Premises and the claim

Student: A Kohn–Sham system is built to reproduce a ground-state density. How can it give the energy of the σg² → σu² excitation of H₂, in which both electrons move?

Lecturer: Through a first-order formula that we will derive twice. We use Hartree atomic units, fixed nuclei and the nonrelativistic Hamiltonian H = T + V + W. Here T is the kinetic energy, V the sum of the external potential v(r) over the electrons, and W the sum of 1/|r − r′| over electron pairs. The eigenvalues are E_0 < E_1 ≤ E_2 ≤ …, and the excitation energies are ω_I = E_I − E_0.

The Kohn–Sham potential v_s is the local potential in which noninteracting electrons have the same ground-state density n_0. Their eigenstates Φ_I are chosen real, with definite total spin and spin projection. They have energies E_s,I, densities n_I and repulsion energies W_I = ⟨Φ_I|W|Φ_I⟩, and we write ω_s,I = E_s,I − E_s,0. We assume that Φ_0 is nondegenerate, that the levels we use are discrete, and that none of these states shares its energy with another of the same spin quantum numbers.

Student: Is n_I also the density of the interacting excited state?

Lecturer: It is defined by Φ_I. The construction matches n_0 and puts no condition on the other densities. Since the ground-state density fixes v_s up to a constant, W_0 is a functional of that density. This is the Hartree-exchange energy E_Hx[n], and its derivative is v_Hx = δE_Hx/δn. The claim is that, to first order in the interaction at fixed density,

ω_I = ω_s,I + W_I − W_0 − ∫ v_Hx (n_I − n_0) dr.   (1)

For two electrons, let φ_h be the doubly occupied orbital, φ_l an empty one, and Δε = ε_l − ε_h the difference of their energies. With (a|b) = ∬ a(r) b(r′)/|r − r′| dr dr′, define

J_hh = (φ_h²|φ_h²), J_ll = (φ_l²|φ_l²), J_hl = (φ_h²|φ_l²), K_hl = (φ_hφ_l|φ_hφ_l).

The spatial wave functions are φ_h(r)φ_h(r′) for the ground state, φ_l(r)φ_l(r′) for the double excitation, and [φ_h(r)φ_l(r′) ± φ_l(r)φ_h(r′)]/√2 for the single excitations. The upper sign belongs to the singlet and the lower to the triplet. Squaring and integrating gives

ground: W_0 = J_hh, n_0 = 2φ_h²
singles: W_I = J_hl ± K_hl, n_I = φ_h² + φ_l²
double: W_I = J_ll, n_I = 2φ_l².   (2)

First route: the weight derivative of an ensemble

Student: Minimising the energy gives the ground state. What variational principle reaches state I?

Lecturer: The Gross–Oliveira–Kohn theorem. Choose M ≥ I and weights w_0 ≥ w_1 ≥ … ≥ w_M ≥ 0 that sum to one. For orthonormal states Ψ_0, …, Ψ_M, the minimum of Σ w_k ⟨Ψ_k|H|Ψ_k⟩ is E_w = Σ w_k E_k. The members of a spin multiplet are counted one by one. Eliminating w_0 gives

E_w = E_0 + w_1 ω_1 + … + w_M ω_M, so that ∂E_w/∂w_I = ω_I.   (3)

Student: The ordering forbids me to give weight to the double while the singles below it have none. How can you vary w_I alone?

Lecturer: Stay where the inequalities are strict. There each of w_1, …, w_M can change a little on its own, with w_0 taking up the difference. We differentiate there and afterwards send all of them to zero inside that region, which is the meaning of w → 0.

Now do the minimisation in two stages. For a coupling strength λ ≥ 0, let F_λ,w[n] be the minimum of Σ w_k ⟨Ψ_k|T + λW|Ψ_k⟩ over orthonormal sets whose weighted density is n. Define T_s,w = F_0,w and E_Hxc,w = F_1,w − F_0,w. Then E_w is the minimum over n of

T_s,w[n] + E_Hxc,w[n] + ∫ v n dr.   (4)

Student: The minimising density moves with the weights, so you need its derivative.

Lecturer: Expression (4) is stationary under density changes that keep the electron number, so that derivative drops out. The last term has no other dependence on the weights. From (3),

ω_I = ∂T_s,w[n]/∂w_I + ∂E_Hxc,w[n]/∂w_I,   (5)

where both derivatives are taken at fixed n and evaluated at the minimising density.

For the first term, apply the same theorem to noninteracting electrons in any potential u, with levels E_s,k[u]. It gives

T_s,w[n] ≥ Σ w_k E_s,k[u] − ∫ u n dr.

Equality holds when u is the ensemble Kohn–Sham potential, the one whose weighted density is n. The right side is therefore at its maximum there, and the change of u with the weights drops out as well. What remains is ∂T_s,w/∂w_I = E_s,I[u] − E_s,0[u], and so

ω_I = E_s,I[u] − E_s,0[u] + ∂E_Hxc,w[n]/∂w_I.   (6)

Student: So far you have approximated nothing. Where does exchange come in?

Lecturer: Ensemble exact exchange is the name for the term of F_λ,w that is linear in λ, Hartree part included. At λ = 0 the minimising states are the Kohn–Sham states. Because they minimise, the slope in λ is their expectation value of W:

E_Hx,w[n] = Σ w_k W_k[u].   (7)

Where Kohn–Sham levels coincide, the minimum at small positive λ gives the larger weight to the state of smaller W_k. The rest, E_c,w = E_Hxc,w − E_Hx,w, is the correlation energy. Our approximation is to drop its weight derivative from (6), keeping the Kohn–Sham potential as it is.

Student: Then I differentiate (7) and get W_I − W_0. Your integral in (1) is missing.

Lecturer: You held u fixed, and (6) asks for n fixed. At fixed u, moving weight from Φ_0 to Φ_I changes the density at the rate n_I − n_0. Write (7) as an identity in u and the weights:

E_Hx,w[Σ w_k n_k[u]] = Σ w_k W_k[u].

Differentiate it with respect to w_I at fixed u. On the left the weight appears both in the functional and in its argument. With v_Hx,w = δE_Hx,w/δn, the chain rule gives

∂E_Hx,w[n]/∂w_I + ∫ v_Hx,w (n_I − n_0) dr = W_I − W_0.   (8)

Solve for the first term and insert it in (6). As w → 0 the ensemble density becomes n_0, and we assume that u and v_Hx,w go over into v_s and v_Hx, up to constants, in these expressions. The result is (1).

Student: Doesn't an undetermined constant in v_Hx spoil it?

Lecturer: The densities n_I and n_0 integrate to the same electron number, so a constant contributes zero.

For two electrons φ_h² = n/2, and (2) gives E_Hx[n] = J_hh = (n|n)/4. Its derivative is

v_Hx(r) = (1/2) ∫ n(r′)/|r − r′| dr′ = v_H(r)/2,

where v_H is the Hartree potential. This is the potential of the charge φ_h², so ∫ v_Hx φ_h² dr = J_hh and ∫ v_Hx φ_l² dr = J_hl. The integral in (1) is then J_hl − J_hh for a single excitation and twice that for the double. The correction to ω_s,I is

singles: (J_hl ± K_hl) − J_hh − (J_hl − J_hh) = ±K_hl
double: J_ll − J_hh − 2(J_hl − J_hh) = J_hh + J_ll − 2J_hl.

Adding ω_s,I = Δε for the singles and 2Δε for the double, we obtain

ω_singlet = Δε + K_hl
ω_triplet = Δε − K_hl
ω_double = 2Δε + J_hh + J_ll − 2J_hl.   (9)

Second route: perturbation theory at fixed ground-state density

Student: The weights have vanished from the answer. I would trust it more if they had never appeared.

Lecturer: Then use single eigenstates and Rayleigh–Schrödinger perturbation theory. Consider

H(λ) = T + λW + V_λ,

where V_λ is the sum over electrons of a local potential v_λ, adjusted so that the ground-state density is n_0 for each λ from 0 to 1. Thus v_λ is v_s at λ = 0 and v at λ = 1. Assume an expansion

v_λ = v_s − λy + O(λ²),

with an unknown function y(r), and let Y be the sum of y over the electrons. The first-order perturbation is λ(W − Y).

Student: The singlet and triplet are degenerate at λ = 0. Don't you need degenerate perturbation theory?

Lecturer: W and Y commute with spin, and by our premise states of equal energy differ in their spin quantum numbers. The perturbation is therefore already diagonal within each level, and the eigenvalue that starts from E_s,I is

E_I(λ) = E_s,I + λ(W_I − ∫ y n_I dr) + O(λ²).

Subtracting the same expression for the ground state gives

ω_I(λ) = ω_s,I + λ[W_I − W_0 − ∫ y (n_I − n_0) dr] + O(λ²).   (10)

Student: That has the form of (1), but you may not simply rename y as v_Hx.

Lecturer: We find y from the condition that the density stays fixed. The first-order change of the ground state is

λ Σ′ Φ_k ⟨Φ_k|W − Y|Φ_0⟩/(E_s,0 − E_s,k),

where Σ′ runs over a complete set of Kohn–Sham states other than Φ_0, including any continuum. Let ρ(r) be the density operator. The density is unchanged at first order if, at every r,

2 Σ′ ⟨Φ_0|ρ(r)|Φ_k⟩ ⟨Φ_k|W − Y|Φ_0⟩/(E_s,0 − E_s,k) = 0.   (11)

To interpret this, make a separate small change δu in the potential of the noninteracting system. With δU = ∫ δu ρ dr, it changes Φ_0 by

δΦ_0 = Σ′ Φ_k ⟨Φ_k|δU|Φ_0⟩/(E_s,0 − E_s,k).

Multiply (11) by δu(r) and integrate. The result is 2⟨δΦ_0|W − Y|Φ_0⟩ = 0. Now 2⟨δΦ_0|W|Φ_0⟩ is the change δW_0, and 2⟨δΦ_0|Y|Φ_0⟩ is ∫ y δn dr, with δn the change of the Kohn–Sham ground-state density. Hence

δW_0 = ∫ y δn dr

for every δu. This says that y is the functional derivative of W_0 with respect to the density, which is v_Hx. Keeping (10) through first order and setting λ = 1 gives (1).

Student: Could (11) have a second solution with different excitation energies?

Lecturer: Let z be the difference of two solutions and Z its sum over the electrons. Subtract the two equations, multiply by z(r) and integrate:

Σ′ ⟨Φ_k|Z|Φ_0⟩²/(E_s,0 − E_s,k) = 0.

All denominators are negative, so each matrix element vanishes and ZΦ_0 is a multiple of Φ_0. Provided Φ_0 is nonzero almost everywhere, z is a constant, and a constant cancels in (10).

Student: For two electrons you would still borrow v_H/2 from the first route.

Lecturer: We can solve (11) directly. The density is a spin-free one-electron operator, so the excited states it connects to Φ_0 are the singlets Φ_j in which one electron has moved from φ_h to another orbital φ_j. For these,

⟨Φ_j|W|Φ_0⟩ = √2 (φ_jφ_h|φ_h²) = √2 ∫ φ_j φ_h (v_H/2) dr,
⟨Φ_j|Y|Φ_0⟩ = √2 ∫ φ_j φ_h y dr.

The choice y = v_H/2 makes every term of (11) vanish, and we have just shown the solution to be unique up to a constant. By (2), the first-order level shifts ⟨W − Y⟩ are

ground: J_hh − 2J_hh = −J_hh
singles: J_hl ± K_hl − (J_hh + J_hl) = −J_hh ± K_hl
double: J_ll − 2J_hl.

Subtracting the ground-state shift from the others gives (9) again.

Student: The ground state and the double are both singlets, and they interact. Where has their coupling gone?

Lecturer: The element of Y between them vanishes because two orbitals differ, and the element of W is K_hl. It is off the diagonal, so it first enters at second order. There it lowers the ground state by λ²K_hl²/(2Δε) and raises the double by the same amount. It thus adds λ²K_hl²/Δε to the gap, as one of the terms that (9) leaves out.

Student: Can I at least tell the signs of the corrections that are kept?

Lecturer: Yes. The correction for the double is

D = J_hh + J_ll − 2J_hl = (φ_h² − φ_l²|φ_h² − φ_l²).

Both D and K_hl have the form (a|a). The Fourier transform of the Coulomb kernel, 4π/q², is positive, so (a|a) is positive for any nonzero a. In (9) the singlet and triplet therefore lie symmetrically above and below Δε, and the double lies above 2Δε.

A two-orbital model of H₂

Student: Show me the sizes for the molecule.

Lecturer: Take a model with protons A and B a distance R apart and one normalised Gaussian on each, χ_A and χ_B, proportional to exp(−αr²) with r measured from its proton. We use an assumed exponent α = 0.3 bohr⁻², so the numbers are the model's. The overlap is S = exp(−αR²/2), and inversion symmetry fixes the orbitals:

φ_h = σg = (χ_A + χ_B)/√(2 + 2S), φ_l = σu = (χ_A − χ_B)/√(2 − 2S).

The products χ_A² and χ_B² are unit Gaussian charges on the protons, and χ_Aχ_B is S times such a charge at the midpoint. Two of these unit charges at distance d have the repulsion energy f(d) = erf(d√α)/d. One of them produces the potential p(d) = erf(d√(2α))/d. At d = 0 we take the limits. With P = [f(0) + f(R)]/2, Q = S f(R/2) and X = S² f(0), expanding the orbital products gives

J_hh = (P + 2Q + X)/(1 + S)²
J_ll = (P − 2Q + X)/(1 − S)²
J_hl = (P − X)/(1 − S²)
K_hl = [f(0) − f(R)]/[2(1 − S²)].

The matrix elements of kinetic energy plus nuclear attraction are

e_AA = 3α/2 − p(0) − p(R), e_AB = S[α(3 − αR²)/2 − 2p(R/2)].

As a further premise of the model we set v_s = v + v_H/2, leaving out the correlation potential. Then

ε_h = (e_AA + e_AB)/(1 + S) + J_hh, ε_l = (e_AA − e_AB)/(1 − S) + J_hl.

Student: With two orbitals I can diagonalise H and see what first order misses.

Lecturer: With this v_s, the Hamiltonian H is the Kohn–Sham Hamiltonian plus W − Y, so the differences between its diagonal elements are the energies (9). Spin and inversion symmetry remove all off-diagonal elements except K_hl between σg² and σu². Diagonalising that 2 × 2 block lowers the ground state, and raises the double, by

δ = [√(ω_double² + 4K_hl²) − ω_double]/2.

Each single excitation energy therefore gains δ, and the double gains 2δ. Here are the values in hartree, first for R = 1.4 bohr and then for R = 4 bohr.

Δε: 0.520; 0.100
K_hl: 0.115; 0.186
D: 0.076; 0.006
triplet from (9): 0.404; -0.086
singlet from (9): 0.635; 0.286
double from (9): 1.115; 0.206
triplet, diagonalised: 0.416; 0.024
singlet, diagonalised: 0.647; 0.395
double, diagonalised: 1.139; 0.425

At the shorter distance the coupling raises the σg² → σu² energy by 2.1 percent, and at the longer by 106 percent. At the longer distance K_hl exceeds Δε, so (9) puts the triplet below the ground state, although the diagonalisation keeps it above.

Diagonalising the 2 × 2 block at every distance shows where first order fails: the plot compares the three excitation energies from (9) with the diagonalised ones as functions of R, at fixed α = 0.3 bohr⁻². At short distances the two sets lie close together, but as the bond stretches they separate, by δ for the singles and 2δ for the double. The first-order triplet turns negative once K_hl exceeds Δε, and the first-order double drops below the singlet, while the diagonalised energies stay positive and keep their order.

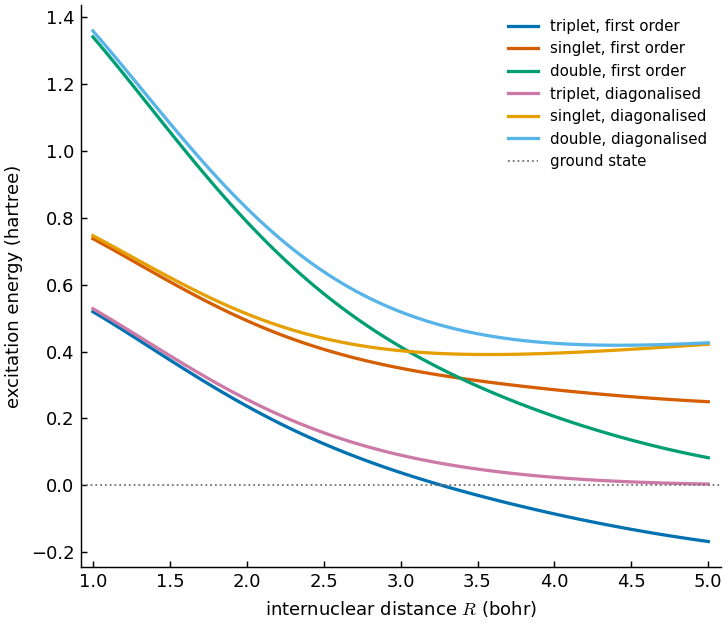

What each route assumes

Student: The formula is the same both times. Are the premises?

Lecturer: They differ. The ensemble route uses four of its own.

First, the weights are ordered, so every state below the target belongs to the ensemble and must be discrete too.

Second, the interacting ensemble densities near zero weight are reproduced by noninteracting ensembles with the same weights in a local potential. We used that in (6) and (7).

Third, the functionals are differentiable in the density and the weights, and the terms of (6) and (8) tend to their values in the ground-state potentials as w → 0.

Fourth, the ensemble pairs the two systems by position in the list of energies. To call interacting state I the σu² state, we need that state at the same position in both lists, with Kohn–Sham ties ordered by W_k. In the model the diagonalised order is ground state, triplet, singlet, double at both distances, which meets this condition.

Student: And the perturbative route?

Lecturer: It uses three. A local potential v_λ holds the ground-state density fixed from λ = 0 to λ = 1. This potential, the ground state and the target level can be expanded about λ = 0. Finally, the target level can be followed continuously to λ = 1, which identifies the interacting state that belongs to Φ_I. This route asks for no ensemble density to be reproduced and puts no condition on the order of the other excited levels.

Student: Both need a discrete target. Is the double discrete in an unconfined molecule?

Lecturer: If v_s vanishes at infinity, the two-electron Kohn–Sham continuum begins at ε_h, with one electron in φ_h and the other free and at rest. The Kohn–Sham double lies below that threshold when 2ε_l < ε_h. In the model 2ε_l − ε_h is 0.501 hartree at the shorter distance and -0.085 hartree at the longer. The Kohn–Sham double meets this condition at the longer distance and fails it at the shorter. The condition does not test the interacting double. In our model both doubles are discrete at both distances because we confined it to two orbitals.

Student: Then why do two routes with different premises agree?

Lecturer: Where both sets of premises hold, apply the stationarity argument that gave (5) to H(λ). It gives ω_I(λ) = ∂F_λ,w[n_0]/∂w_I at w → 0. The second route finds the slope of this quantity in λ at λ = 0. The first route takes the slope in λ first, which is (7), and differentiates with respect to the weight afterwards. They compute the same mixed derivative of F_λ,w in opposite orders, and (8) and (10) show that the two orders agree.

They share the remaining premises: a nondegenerate ground state, a discrete target with no degeneracy apart from spin, and a series in λ that is cut after the linear term and evaluated at λ = 1. The step from (1) to (9) adds that there are two electrons with a doubly occupied ground-state orbital, which is what gives v_Hx = v_H/2.